# Depletion voltage of equal charge-balanced pillars

## Problem

A drift region consists of alternating n-type and p-type pillars. Every pillar has width $w$ and net doping density $N$, donors in the n pillars and acceptors in the p pillars. The n pillars are connected to the cathode and the p pillars to the anode. Find the total junction potential and the applied reverse bias at which the pillars are completely depleted, and show that neither depends on the pillar length $L$. Evaluate the result for 4H-SiC pillars 2 µm wide with doping 5 × 10¹⁶ $\mathrm{cm^{-3}}$.

## Part 1. Premises and conventions (4 marks)

**Geometry.** The coordinate $x$ runs across the pillars and $z$ along them. One metallurgical junction lies at $x=0$, with a p pillar in $-w<x<0$ and an n pillar in $0<x<w$. This pair repeats with period $2w$. The section considered lies away from the outermost pillars and from the two pillar ends, so the array is treated as periodic in $x$ and the doping as independent of $z$.

**Material.** The semiconductor is the same in both pillars, with band gap $E_g$ and effective densities of states $N_C$ and $N_V$. The axes $x$ and $z$ are principal axes of the permittivity, and $\varepsilon$ denotes its component for a field along $x$. All dopants are ionised, and the carriers obey Boltzmann statistics.

**Depletion approximation.** A depleted strip contains no mobile carriers, so its charge density is $+qN$ in an n pillar and $-qN$ in a p pillar. The remaining part of a pillar, called its core, is neutral and has zero field across it. The boundary between strip and core is abrupt.

**Current.** The reverse current is set to zero.

**Signs.** The charge $q$ is positive. The reverse bias $V_R$ is the cathode voltage minus the anode voltage. The total junction potential $\Psi$ is the electrostatic potential of the n core minus that of the p core. The field is $E=-d\phi/dx$.

**Criterion.** Complete depletion is reached when the width of the neutral cores has shrunk to zero.

## Part 2. Junction potential and applied bias (4 marks)

Let $F_n$ be the electron quasi-Fermi level in an n core and $F_p$ the hole quasi-Fermi level in a p core. The electron current along an n core is

$$
J_n=\mu_n n\,\frac{dF_n}{dz},\qquad n=N .
$$

Since $J_n=0$ while the mobility $\mu_n$ and the density $N$ are nonzero, $F_n$ is constant along the core. The same argument for holes makes $F_p$ constant along a p core. Each core therefore carries the Fermi level of its contact, and because electron energy falls as voltage rises,

$$
F_p-F_n=qV_R .
$$

Neutrality fixes the majority density in both cores at $N$. Boltzmann statistics then give

$$
E_{C,n}-F_n=k_BT\ln\frac{N_C}{N},\qquad
F_p-E_{V,p}=k_BT\ln\frac{N_V}{N}.
$$

The conduction band edge in the p core is $E_{C,p}=E_{V,p}+E_g$. Subtracting the edge in the n core yields

$$
E_{C,p}-E_{C,n}=E_g+(F_p-F_n)-k_BT\ln\frac{N_CN_V}{N^2}.
$$

In a single semiconductor the band edge shifts by $-q$ times the electrostatic potential, so the left side equals $q\Psi$. Hence

$$
\boxed{\Psi=V_{bi}+V_R},\qquad
V_{bi}=\frac{E_g}{q}-\frac{k_BT}{q}\ln\frac{N_CN_V}{N^2}.
$$

The built-in potential $V_{bi}$ is the value of $\Psi$ at $V_R=0$. It is already part of the total junction potential and must be subtracted when the applied bias is wanted.

## Part 3. Equal depletion depths (2 marks)

Let the depleted strips at the junction $x=0$ extend to $x=-d_p$ and $x=d_n$. Gauss's law across the pillars is

$$
\frac{dE}{dx}=\frac{\rho}{\varepsilon}.
$$

The field vanishes in both cores. Integration from one core to the other gives

$$
0=E(d_n)-E(-d_p)=\frac{qN}{\varepsilon}\,(d_n-d_p),
$$

so $d_n=d_p\equiv d$.

All n cores have one common potential and all p cores another, so each junction carries the same $\Psi$. The doping is mirror-symmetric about the midplane of every pillar. The junction at $x=w$ therefore sends a strip of the same depth $d$ into the n pillar from its other side. The n core occupies $d<x<w-d$, and its width is

$$
w_{\text{core}}=w-2d .
$$

The p core has the same width by the same argument.

## Part 4. Field and potential while cores remain (4 marks)

Integrating Gauss's law from the p core, where $E(-d)=0$, gives

$$
E(x)=-\frac{qN}{\varepsilon}(x+d),\qquad -d\le x\le 0 .
$$

Integrating back from the n core, where $E(d)=0$, gives

$$
E(x)=-\frac{qN}{\varepsilon}(d-x),\qquad 0\le x\le d .
$$

Both expressions equal $-qNd/\varepsilon$ at $x=0$, so the field is continuous at the junction. The negative sign means that the field points from the n pillar to the p pillar.

The junction potential is the integral of $-E$ from the p core to the n core:

$$
\Psi=\int_{-d}^{0}\frac{qN}{\varepsilon}(x+d)\,dx+\int_{0}^{d}\frac{qN}{\varepsilon}(d-x)\,dx .
$$

Each integral equals $qNd^2/(2\varepsilon)$. Therefore

$$
\Psi=\frac{qNd^2}{\varepsilon},\qquad
d(V_R)=\sqrt{\frac{\varepsilon\,(V_{bi}+V_R)}{qN}} .
$$

The depth $d$ increases strictly with $V_R$, so the cores shrink as the reverse bias rises.

## Part 5. Complete depletion (3 marks)

The core width $w-2d$ reaches zero at

$$
d=\frac{w}{2}.
$$

Each junction has then depleted half of the pillar on either side of it. Substitution into $\Psi=qNd^2/\varepsilon$ gives the total junction potential

$$
\boxed{\Psi_{\text{dep}}=\frac{qN}{\varepsilon}\left(\frac{w}{2}\right)^2=\frac{qNw^2}{4\varepsilon}}
$$

and, with $\Psi=V_{bi}+V_R$, the applied reverse bias

$$
\boxed{V_{\text{dep}}=\frac{qNw^2}{4\varepsilon}-V_{bi}} .
$$

**Condition on the width.** A depletion process that starts from zero bias needs neutral cores at $V_R=0$, that is $2d(0)<w$. This condition reads

$$
w>w_0,\qquad w_0=2\sqrt{\frac{\varepsilon V_{bi}}{qN}},
$$

and it is equivalent to $V_{\text{dep}}>0$. For $w\le w_0$ the built-in potential by itself leaves no neutral core, and no reverse bias is required.

**Peak lateral field.** Setting $d=w/2$ in the junction field gives the magnitude

$$
E_{\text{dep}}=\frac{qNw}{2\varepsilon},\qquad
\Psi_{\text{dep}}=\frac{1}{2}E_{\text{dep}}\,w .
$$

The second relation is the area of a triangle of height $E_{\text{dep}}$ whose base runs from the midplane of the p pillar to the midplane of the n pillar, a distance $w$.

**Role of the two junctions.** Consider instead one isolated pair of slabs of width $w$ with zero field at the outer faces. Depletion then proceeds from a single junction and ends at $d=w$, which requires $\Psi=qNw^2/\varepsilon$. This is four times $\Psi_{\text{dep}}$. The factor $1/4$ in the periodic array thus comes from the depletion of every pillar from both sides.

## Part 6. Independence of pillar length (2 marks)

Let $\varepsilon_z$ be the permittivity component along $z$. Poisson's equation in the section is

$$
\varepsilon\frac{\partial^2\phi}{\partial x^2}+\varepsilon_z\frac{\partial^2\phi}{\partial z^2}=-\rho(x).
$$

Part 2 showed that the quasi-Fermi levels are constant along the cores. The majority density there is $N$ at every $z$, so the electrostatic potentials of the cores are constant along $z$ as well. The potential $\phi(x)$ found in Part 4 takes these constant values at the strip edges. Its second derivative with respect to $z$ vanishes, and its second derivative with respect to $x$ balances the charge. It therefore satisfies Poisson's equation and the edge conditions at every $z$ in the section.

The depth $d$ is consequently the same at every $z$, and the cores vanish along the whole section at the same bias. Lengthening the pillars adds further identical cross-sections. The length $L$ enters neither $\Psi_{\text{dep}}$ nor $V_{\text{dep}}$.

This argument applies for every $d<w/2$, while cores still exist. The depletion voltage is the limit $d\to w/2$ of these states.

## Part 7. Independent check by Fourier series (3 marks)

At complete depletion the charge density is a square wave of period $2w$: it equals $+qN$ in the n pillars and $-qN$ in the p pillars. It is odd in $x$, so it has a sine series with coefficients

$$
b_m=\frac{2}{w}\int_0^w qN\sin\frac{m\pi x}{w}\,dx=\frac{2qN}{m\pi}\,\bigl[1-(-1)^m\bigr].
$$

These vanish for even $m$ and equal $4qN/(m\pi)$ for odd $m=2k+1$. The mean charge is zero because the pillars have equal widths and dopings, so a periodic potential exists.

For each sine term, $-\varepsilon\,\phi''=\rho$ divides the coefficient by $\varepsilon(m\pi/w)^2$. With the mean potential set to zero,

$$
\phi(x)=\frac{4qNw^2}{\pi^3\varepsilon}\sum_{k=0}^{\infty}\frac{1}{(2k+1)^3}\sin\frac{(2k+1)\pi x}{w}.
$$

At the midplanes $x=\pm w/2$ the sine equals $\pm(-1)^k$. The potential difference between them is

$$
\phi\!\left(\tfrac{w}{2}\right)-\phi\!\left(-\tfrac{w}{2}\right)
=\frac{8qNw^2}{\pi^3\varepsilon}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}
=\frac{8qNw^2}{\pi^3\varepsilon}\cdot\frac{\pi^3}{32}
=\frac{qNw^2}{4\varepsilon}.
$$

This agrees with Part 5. The calculation uses the complete periodic charge and makes no reference to a depletion depth, so it confirms the factor $1/4$ separately.

## Part 8. Numerical illustration (3 marks)

**Data.** The pillars are 2 µm wide and doped 5 × 10¹⁶ $\mathrm{cm^{-3}}$, at a temperature of 300 K. The band gap of 4H-SiC is taken as the compiled value 3.26 eV (Deguchi 2016, temperature not stated) and is used at this temperature. The model further takes an assumed relative permittivity of 10 for the lateral field, and assumed effective densities of states $N_C=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$ and $N_V=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$. The voltages below are those of this model.

**Built-in potential.** The expression in Part 2 gives

$V_{bi}=$ 2.95 V.

**Width condition.** The limiting width is $w_0=$ 0.361 µm. The pillars are wider than this, so neutral cores exist at zero bias and a positive reverse bias is needed to remove them.

**Total junction potential.** With $\varepsilon=\varepsilon_r\varepsilon_0$,

$\Psi_{\text{dep}}=qNw^2/(4\varepsilon)=$ 90.48 V.

**Applied reverse bias.** Subtracting the built-in potential gives

$V_{\text{dep}}=\Psi_{\text{dep}}-V_{bi}=$ **87.53 V**.

At this bias the lateral field at each junction has the magnitude $E_{\text{dep}}=$ 9.05 × 10⁵ V/cm. No pillar length was needed for any of these values.

How does the reverse bias needed for complete depletion change with pillar width and doping? The plot shows $V_{\text{dep}}$ against $w$ for three values of $N$, with the temperature held at 300 K, the relative permittivity at 10, and the band gap and effective densities of states as above. The bias rises ever more steeply as the pillars widen, and at any given width shown the more heavily doped pillars need the higher bias.

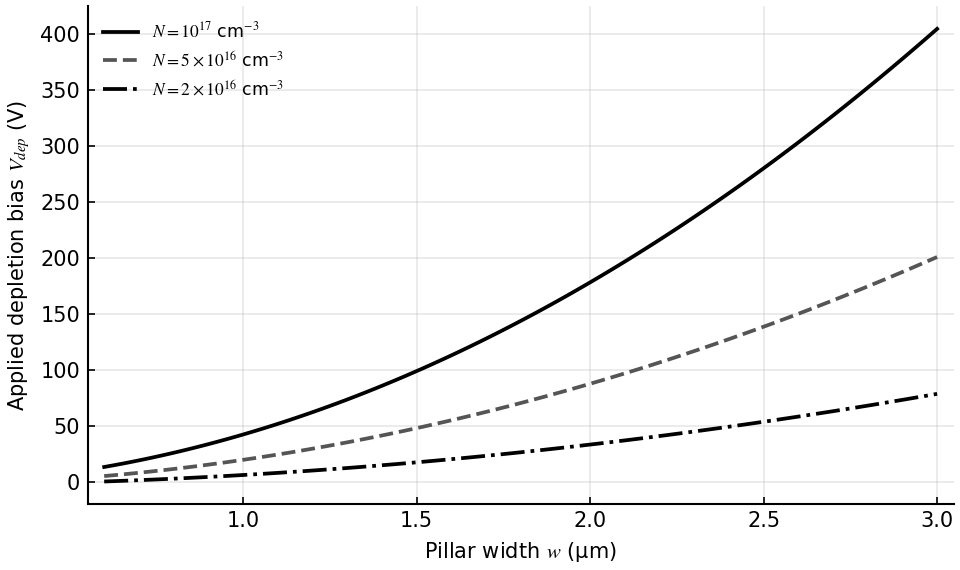

